Dear colleague,

The splitting of a dimer band follows from the response of each molecule with its neighbour frozen, together with a matrix element that couples the two. I derive this for you in three stages: a Dyson equation for subsystems, its reduction to an eigenvalue problem, and its limit for two identical distant chromophores. I then evaluate the splitting against distance for a model of the stacked ethylene dimer.

### Premises and conventions

I use Hartree atomic units, in which a frequency and its excitation energy are the same number. Perturbations vary as $e^{-i\omega t}$, and $\omega$ carries an infinitesimal positive imaginary part, which makes the response retarded. A potential means the potential energy of an electron. A product of kernels implies integration over the shared coordinate, and for real functions $g$ and $g'$ I write

$$(g|u)=\int g(\mathbf r)\,u(\mathbf r)\,d^3r,\qquad (g|K|g')=\iint g(\mathbf r)K(\mathbf r,\mathbf r')g'(\mathbf r')\,d^3r\,d^3r'.$$

**Premise 1.** The nuclei are fixed and the electrons are nonrelativistic. The applied potential $\delta v$ is independent of spin and is treated to first order.

**Premise 2.** The density is a sum of subsystem densities,

$$n=\sum_I n_I. \tag{1}$$

Each $n_I$ is built from its own doubly occupied orbitals and holds a fixed number of electrons. Within a subsystem the orbitals are orthonormal, the ground-state orbitals are real, and a gap separates the occupied from the empty ones. Each subsystem has a finite orbital basis, so the sums over transitions are finite. With Premise 1, the excitations are singlets.

**Premise 3.** The electronic energy in the nuclear potential $v$ is

$$E=\sum_I T_s[n_I]+\Big(T[n]-\sum_I T[n_I]\Big)+(n|v)+E_H[n]+E_{xc}[n]. \tag{2}$$

Here $T_s[n_I]$ is the kinetic energy of the orbitals of subsystem $I$, $E_H$ is the Hartree energy and $E_{xc}$ is the exchange-correlation energy. The bracket is the nonadditive kinetic energy, expressed through a chosen density functional $T$. If $T$ is the noninteracting kinetic functional itself, the subsystem terms cancel and (2) is the Kohn–Sham energy of the total density. I take $T$ and $E_{xc}$ to be twice differentiable.

**Premise 4.** The unperturbed state makes (2) stationary with respect to the orbitals of every subsystem. In the perturbed state the potentials are the ground-state expressions evaluated at the instantaneous densities; this is the adiabatic approximation. The operator inverses used below are assumed to exist away from isolated poles, and the squared excitation frequencies are assumed positive.

### The potential and its first-order change

Vary the orbitals of subsystem $I$ in (2), with all other densities frozen. By (1), a change of $n_I$ is then an equal change of $n$, so each functional of the total density contributes its derivative at $n$. From the subtracted sum, the term belonging to $I$ contributes its derivative at $n_I$. The orbitals therefore move under the Hamiltonian $-\tfrac12\nabla^2+v_I$, with

$$v_I=v+v_H[n]+v_{xc}[n]+v_T[n]-v_T[n_I], \tag{3}$$

where $v_H$, $v_{xc}$ and $v_T$ are the first functional derivatives of $E_H$, $E_{xc}$ and $T$. Equation (3) defines frozen-density embedding.

Now apply $\delta v$ to the whole system and let every density respond. Call the second functional derivatives, taken at the ground state, $f_H=1/|\mathbf r-\mathbf r'|$, $f_{xc}$ and $f_T$. They are real and symmetric, and by Premise 4 they do not depend on frequency. The three terms of (3) that depend on $n$ change through $\delta n=\sum_J\delta n_J$, and the last term changes through $\delta n_I$. The chain rule gives

$$\delta v_I=\delta v+K\sum_J\delta n_J-f_T[n_I]\,\delta n_I,\qquad K=f_H+f_{xc}[n]+f_T[n]. \tag{4}$$

Collecting the terms in $\delta n_I$, we obtain

$$\delta v_I=\delta v+K_I\,\delta n_I+\sum_{J\ne I}K\,\delta n_J,\qquad K_I=K-f_T[n_I]. \tag{5}$$

Thus $K$ acts between different subsystems, while the kernel $K_I$ within a subsystem contains the additional term $-f_T[n_I]$.

### The subsystem Dyson equation

The orbitals of $I$ describe independent particles in the potential $v_I$, so $\delta n_I=\chi_I^0\,\delta v_I$, where $\chi_I^0$ is their independent-particle response. Label a transition from an occupied orbital $\phi_i$ to an empty orbital $\phi_k$ by $p$, and call its orbital energy difference $\varepsilon_p>0$. First-order time-dependent perturbation theory gives a resonant and an antiresonant term for each transition, and double occupation doubles their sum:

$$2\left[\frac1{\omega-\varepsilon_p}-\frac1{\omega+\varepsilon_p}\right]=\frac{4\varepsilon_p}{\omega^2-\varepsilon_p^2}.$$

This factor multiplies the orbital product $\phi_i\phi_k$ at $\mathbf r$ and at $\mathbf r'$. Absorbing the numerator into the orbital product, I have

$$\chi_I^0(\mathbf r,\mathbf r';\omega)=\sum_{p\in I}\frac{g_p(\mathbf r)g_p(\mathbf r')}{\omega^2-\varepsilon_p^2},\qquad g_p=2\sqrt{\varepsilon_p}\,\phi_i\phi_k. \tag{6}$$

Define the coupled response $\chi_I$ by $\delta n_I=\chi_I\,\delta v$. It is the response of subsystem $I$ to a potential applied to all subsystems. Equation (1) then makes the total response, defined by $\delta n=\chi\,\delta v$, additive:

$$\chi=\sum_I\chi_I. \tag{7}$$

Insert (5) into $\delta n_I=\chi_I^0\,\delta v_I$ and move the term in $K_I$ to the left. Since $\delta v$ is arbitrary, the result is an operator equation,

$$(1-\chi_I^0K_I)\,\chi_I=\chi_I^0\Big(1+\sum_{J\ne I}K\chi_J\Big). \tag{8}$$

If the other densities are held frozen during the perturbation too, the sum on the right drops out. I call the solution of that problem the uncoupled response:

$$\chi_I^u=(1-\chi_I^0K_I)^{-1}\chi_I^0,\qquad\text{that is,}\qquad \chi_I^u=\chi_I^0+\chi_I^0K_I\chi_I^u. \tag{9}$$

Multiplying (8) from the left by $(1-\chi_I^0K_I)^{-1}$ gives the **subsystem Dyson equation**,

$$\boxed{\;\chi_I=\chi_I^u+\chi_I^u\sum_{J\ne I}K\,\chi_J\;} \tag{10}$$

You can read it as saying that each subsystem responds, through $\chi_I^u$, to the applied potential plus the potential induced by the others. The uncoupled response already contains the static environment, through the orbitals of (3) and through the total density in $K_I$. Equation (10) adds the response of that environment. It rests on Premises 1 to 4, which place no condition on the distance between subsystems.

### From the Dyson equation to excitation energies

First I need the poles of $\chi_I^u$. By (9), the uncoupled density change produced by a potential $u$ obeys $\delta n_I=\chi_I^0(u+K_I\,\delta n_I)$. By (6) it has the form $\sum_p g_py_p$, with coefficients that satisfy

$$(\omega^2-\varepsilon_p^2)\,y_p=(g_p|u)+\sum_{p'}(g_p|K_I|g_{p'})\,y_{p'}.$$

In matrix form this is $(\omega^2-\Omega)\,y=(g|u)$, where

$$\Omega_{pp'}=\varepsilon_p^2\,\delta_{pp'}+(g_p|K_I|g_{p'}).$$

The matrix $\Omega$ is real and symmetric, so it has real orthonormal eigenvectors $F_{pa}$, with eigenvalues that I call $\omega_a^2$. Expanding $(\omega^2-\Omega)^{-1}$ in these eigenvectors gives

$$\chi_I^u(\mathbf r,\mathbf r';\omega)=\sum_{a\in I}\frac{2\omega_a\,\rho_a(\mathbf r)\rho_a(\mathbf r')}{\omega^2-\omega_a^2},\qquad \rho_a=\frac1{\sqrt{2\omega_a}}\sum_pF_{pa}\,g_p. \tag{11}$$

This normalisation makes $\rho_a(\mathbf r)\rho_a(\mathbf r')$ the residue at $\omega=\omega_a$. Hence $\rho_a$ is the transition density of mode $a$, with both spins included. Each $g_p$ is a product of two orthogonal orbitals and integrates to zero, so

$$\int\rho_a\,d^3r=0. \tag{12}$$

The transition dipole $\boldsymbol\mu_a=-\int\mathbf r\,\rho_a\,d^3r$, whose sign is that of the electron's charge, is therefore independent of the origin. Equation (12) also shows that no combination of these modes transfers charge from one subsystem to another.

Now let (10) act on $\delta v$. By (11), the density change can be written as

$$\delta n_I=\sum_{a\in I}\sqrt{2\omega_a}\,\rho_a\,x_a,$$

and (10) is satisfied when the amplitudes of the modes $a\in I$ obey

$$(\omega^2-\omega_a^2)\,x_a=\sqrt{2\omega_a}\,(\rho_a|\delta v)+\sum_{b\notin I}2\sqrt{\omega_a\omega_b}\,(\rho_a|K|\rho_b)\,x_b. \tag{13}$$

Collect the modes of all subsystems in one real symmetric matrix $M$. Its diagonal elements are $\omega_a^2$. Its elements between modes of different subsystems are $2\sqrt{\omega_a\omega_b}\,(\rho_a|K|\rho_b)$, and those between different modes of the same subsystem are zero. Solving (13) and summing over subsystems according to (7) yields

$$\chi(\mathbf r,\mathbf r';\omega)=\sum_{a,b}2\sqrt{\omega_a\omega_b}\;\rho_a(\mathbf r)\,\big[(\omega^2-M)^{-1}\big]_{ab}\,\rho_b(\mathbf r'). \tag{14}$$

The squared excitation energies of the coupled system are thus eigenvalues of $M$.

### Two identical chromophores

**Premise 5.** There are two subsystems, exchanged by a spatial symmetry operation that is its own inverse. The mode of interest, labelled 0, is nondegenerate within each subsystem.

Both subsystems then have the same frequencies $\omega_a$. I fix the signs by taking each $\rho_{2a}$ to be the image of $\rho_{1a}$ under the symmetry operation, and define $V_{ab}=(\rho_{1a}|K|\rho_{2b})$. Applying the operation to both densities and using the symmetry of $K$ shows that $V_{ab}=V_{ba}$. Consequently

$$M=\begin{pmatrix}D&W\\W&D\end{pmatrix},\qquad D_{ab}=\omega_a^2\,\delta_{ab},\qquad W_{ab}=2\sqrt{\omega_a\omega_b}\,V_{ab}.$$

On vectors whose two halves are equal, $M$ acts as $D+W$. On vectors whose two halves are opposite, it acts as $D-W$. Write $V=V_{00}$. For a coupling $W$ that is small against the gaps $|\omega_0^2-\omega_b^2|$, nondegenerate perturbation theory gives

$$\omega_\pm^2=\omega_0^2\pm2\omega_0V+\sum_{b\ne0}\frac{4\omega_0\omega_b\,V_{0b}^2}{\omega_0^2-\omega_b^2}+O(W^3). \tag{15}$$

The second-order term is the same for both signs. It follows that $\omega_+^2-\omega_-^2=4\omega_0V+O(W^3)$ and $\omega_++\omega_-=2\omega_0+O(W^2)$. Dividing the first relation by the second gives, for the splitting $\Delta=\omega_+-\omega_-$,

$$\frac{\Delta}{2}=V+O(W^3). \tag{16}$$

The other modes therefore shift the centre of the pair in second order, and they do not enter the splitting before third order.

**Premise 6.** Mode 0 is the single mode retained on each chromophore, and $2|V|<\omega_0$, so that both squared frequencies are positive.

The matrices $D\pm W$ are now numbers, and

$$\boxed{\;\omega_\pm^2=\omega_0^2\pm2\omega_0V\;} \tag{17}$$

The binomial series of $\sqrt{\omega_0^2\pm2\omega_0V}$ in powers of $V/\omega_0$ converges under Premise 6 and reads

$$\omega_\pm=\omega_0\pm V-\frac{V^2}{2\omega_0}\pm\frac{V^3}{2\omega_0^2}+\dots \tag{18}$$

To first order this is the exciton result $\omega_\pm=\omega_0\pm V$. The leading corrections lower the centre of the pair by $V^2/(2\omega_0)$ and multiply the first-order splitting by $1+V^2/(2\omega_0^2)$. If you know both frequencies, you can invert (17) without expansion: $\omega_0^2=(\omega_+^2+\omega_-^2)/2$ and $V=(\omega_+^2-\omega_-^2)/(4\omega_0)$. The $\omega_0$ so obtained belongs to the embedded molecule at the given separation.

For the intensities, abbreviate the two retained transition densities as $\rho_1$ and $\rho_2$, with dipoles $\boldsymbol\mu_1$ and $\boldsymbol\mu_2$ of equal length $\mu$. The eigenvectors of $M$ are $(1,\pm1)/\sqrt2$, so (14) becomes

$$\chi(\mathbf r,\mathbf r';\omega)=\sum_\pm\frac{\omega_0\,[\rho_1\pm\rho_2](\mathbf r)\,[\rho_1\pm\rho_2](\mathbf r')}{\omega^2-\omega_\pm^2}. \tag{19}$$

A uniform electric field $\mathbf E$ gives $\delta v=\mathbf E\cdot\mathbf r$ and induces the dipole $-\int\mathbf r\,\delta n\,d^3r$. The polarisability is therefore $\alpha_{jk}=-(r_j|\chi|r_k)$, with Cartesian indices $j$ and $k$. I define oscillator strengths by $\tfrac13\operatorname{tr}\alpha=\sum_\pm f_\pm/(\omega_\pm^2-\omega^2)$, and (19) gives

$$f_\pm=\frac{\omega_0}{3}\,|\boldsymbol\mu_1\pm\boldsymbol\mu_2|^2,\qquad f_++f_-=2f_0,\qquad f_0=\frac23\,\omega_0\mu^2. \tag{20}$$

Here $f_0$ is the strength of one uncoupled chromophore. The coupling redistributes the strength between the two lines and conserves its sum.

### The distant limit

**Premise 7.** The transition densities of each chromophore vanish outside a sphere of radius $\ell$ about its centre, and the distance $R$ between the centres exceeds $2\ell$. The functionals $T$ and $E_{xc}$ are local or semilocal, meaning that their kernels consist of $\delta(\mathbf r-\mathbf r')$ and finitely many of its derivatives.

The contribution of $f_{xc}+f_T$ to $V$ is then a single integral over products of $\rho_1$ and $\rho_2$ or their derivatives. These products vanish everywhere, because the spheres are disjoint. The Hartree term remains. Let $\mathbf R$ point from centre 1 to centre 2, and measure $\mathbf s$ and $\mathbf t$ from the respective centres:

$$V=\iint\frac{\rho_1(\mathbf s)\,\rho_2(\mathbf t)}{|\mathbf R+\mathbf t-\mathbf s|}\,d^3s\,d^3t. \tag{21}$$

Since $|\mathbf t-\mathbf s|\le2\ell<R$, the multipole expansion of the denominator converges. By (12), every term that lacks $\mathbf s$ or lacks $\mathbf t$ integrates to zero. The lowest surviving term is the cross term of the second order,

$$-\sum_{j,k}s_jt_k\,\frac{\partial^2}{\partial R_j\partial R_k}\frac1R=\frac{\mathbf s\cdot\mathbf t-3(\mathbf s\cdot\mathbf R)(\mathbf t\cdot\mathbf R)/R^2}{R^3}.$$

Integration replaces $\mathbf s$ by $-\boldsymbol\mu_1$ and $\mathbf t$ by $-\boldsymbol\mu_2$. The two minus signs cancel, and the leading term of $V$ is

$$\boxed{\;V_{dd}=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\mathbf R)(\boldsymbol\mu_2\cdot\mathbf R)/R^2}{R^3}\;} \tag{22}$$

The next term has one more power of $\mathbf s$ or $\mathbf t$ and is of order $R^{-4}$. If each transition density is odd under inversion through its own centre, its even moments vanish, and the first correction is of order $R^{-5}$.

The same expansion applies to every $V_{ab}$, so the elements of $W$ fall at least as fast as $R^{-3}$. By (15) and (16), the modes dropped in Premise 6 then affect the centre of the pair at order $R^{-6}$ and the splitting at order $R^{-9}$, or at higher order. Equations (17) and (22) together are the exciton-coupling limit of frozen-density embedding, valid under Premises 1 to 7 and to leading order in $\ell/R$.

### A model of the stacked ethylene dimer

Place two model molecules face to face, with their C=C axes along $x$ and their centres a distance $R$ apart along $z$, normal to the molecular planes. The mirror plane midway between them supplies the symmetry of Premise 5. Each molecule has one mode, which stands for the $\pi\to\pi^*$ excitation and has an assumed energy $\omega_0$ of 8 eV.

I represent its transition charge density $-\rho$ by two spherical clouds, of charge $+q$ at $x=d/2$ and $-q$ at $x=-d/2$. The assumed charge $q$ is 0.6 elementary charges, the assumed spacing $d$ is 1.3 Å, and the assumed cloud radius $r_c$ is 1.2 Å. All four parameters are held independent of $R$, and the numbers that follow belong to this model and are not data for ethylene.

The transition dipole lies along $x$ and has length $\mu=qd$, which is 1.47 atomic units or 3.75 D. Equation (20) gives a strength $f_0$ of 0.426. With $\ell=d/2+r_c$, Premise 7 requires $R$ to exceed 3.70 Å.

The two dipoles are equal and perpendicular to $\mathbf R$, so (22) reduces to $V_{dd}=\mu^2/R^3$. We can also evaluate (21) in closed form. By Newton's shell theorem, spherical clouds that do not overlap interact as point charges. There are two like pairs at distance $R$ and two unlike pairs at distance $\sqrt{R^2+d^2}$, whence

$$V=2q^2\left(\frac1R-\frac1{\sqrt{R^2+d^2}}\right)=\frac{2q^2}{R}(1-c),\qquad c=\frac R{\sqrt{R^2+d^2}}. \tag{23}$$

Using $d^2/R^2=(1-c^2)/c^2$, we find

$$\frac V{V_{dd}}=\frac{2c^2}{1+c}=1-\frac{3d^2}{4R^2}+\dots \tag{24}$$

Because $0<c<1$, the coupling is positive and smaller than its dipole limit. Differentiating (23) gives $-R\,dV/dR=2q^2(1-c^3)/R$, so the local exponent that you would read from a logarithmic plot of $V$ against $R$ is

$$\nu=-\frac{d\ln V}{d\ln R}=\frac{1-c^3}{1-c}=1+c+c^2, \tag{25}$$

which rises towards 3 with increasing distance.

In the table, the splitting $\Delta$ and the centre shift $(\omega_++\omega_-)/2-\omega_0$ come from (17) with the coupling (23). The column $\Delta_{dd}$ is the splitting in the first-order dipole limit, which is twice $V_{dd}$.

| $R$ (Å) | $\Delta$ (meV) | $\Delta_{dd}$ (meV) | $V/V_{dd}$ | $\nu$ | Centre shift (meV) |
|---|---|---|---|---|---|
| 4 | 254 | 274 | 0.927 | 2.855 | −1.0 |
| 6 | 78.4 | 81.1 | 0.966 | 2.932 | −0.096 |
| 8 | 33.6 | 34.2 | 0.981 | 2.961 | −0.018 |
| 12 | 10.1 | 10.1 | 0.991 | 2.983 | −0.0016 |
| 20 | 2.18 | 2.19 | 0.997 | 2.994 | −7.4 × 10⁻⁵ |

At 4 Å the finite extent of the transition density lowers the coupling by 7.3 percent from its dipole value. The square roots of (17) raise the splitting above its first-order value by 0.013 percent, so at this distance the dipole approximation is the larger of the two errors in $\Delta\approx\Delta_{dd}$. By (24), the fractional deficit $1-V/V_{dd}$ falls below 0.01 beyond 11.2 Å.

The two errors in $\Delta\approx\Delta_{dd}$, the deficit from the finite extent and the excess from the square roots, are compared below as functions of $R$, with $\omega_0$ held at 8 eV, $q$ at 0.6 elementary charges and $d$ at 1.3 Å. On the logarithmic axes you can see the deficit fall nearly as the inverse square of the distance and the excess nearly as its inverse sixth power, so the finite extent gives the larger error throughout. The marked lines cross where the deficit has dropped to 1 percent, at 11.2 Å.

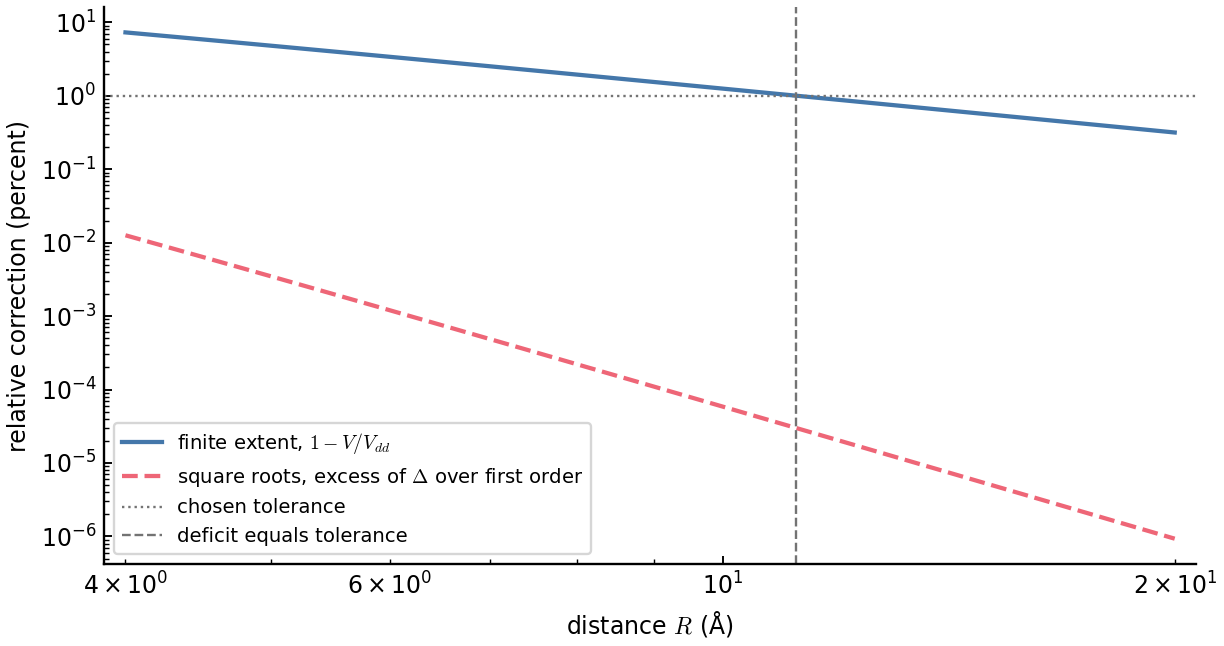

Since $\boldsymbol\mu_1=\boldsymbol\mu_2$, equation (20) gives $f_-=0$ and $f_+=2f_0$, which is 0.852. Since $V>0$, the line that carries this strength is the upper one. In the dipole absorption spectrum of the model stack at 4 Å you would therefore find one line, 126 meV above $\omega_0$, with its dark partner 254 meV below that line.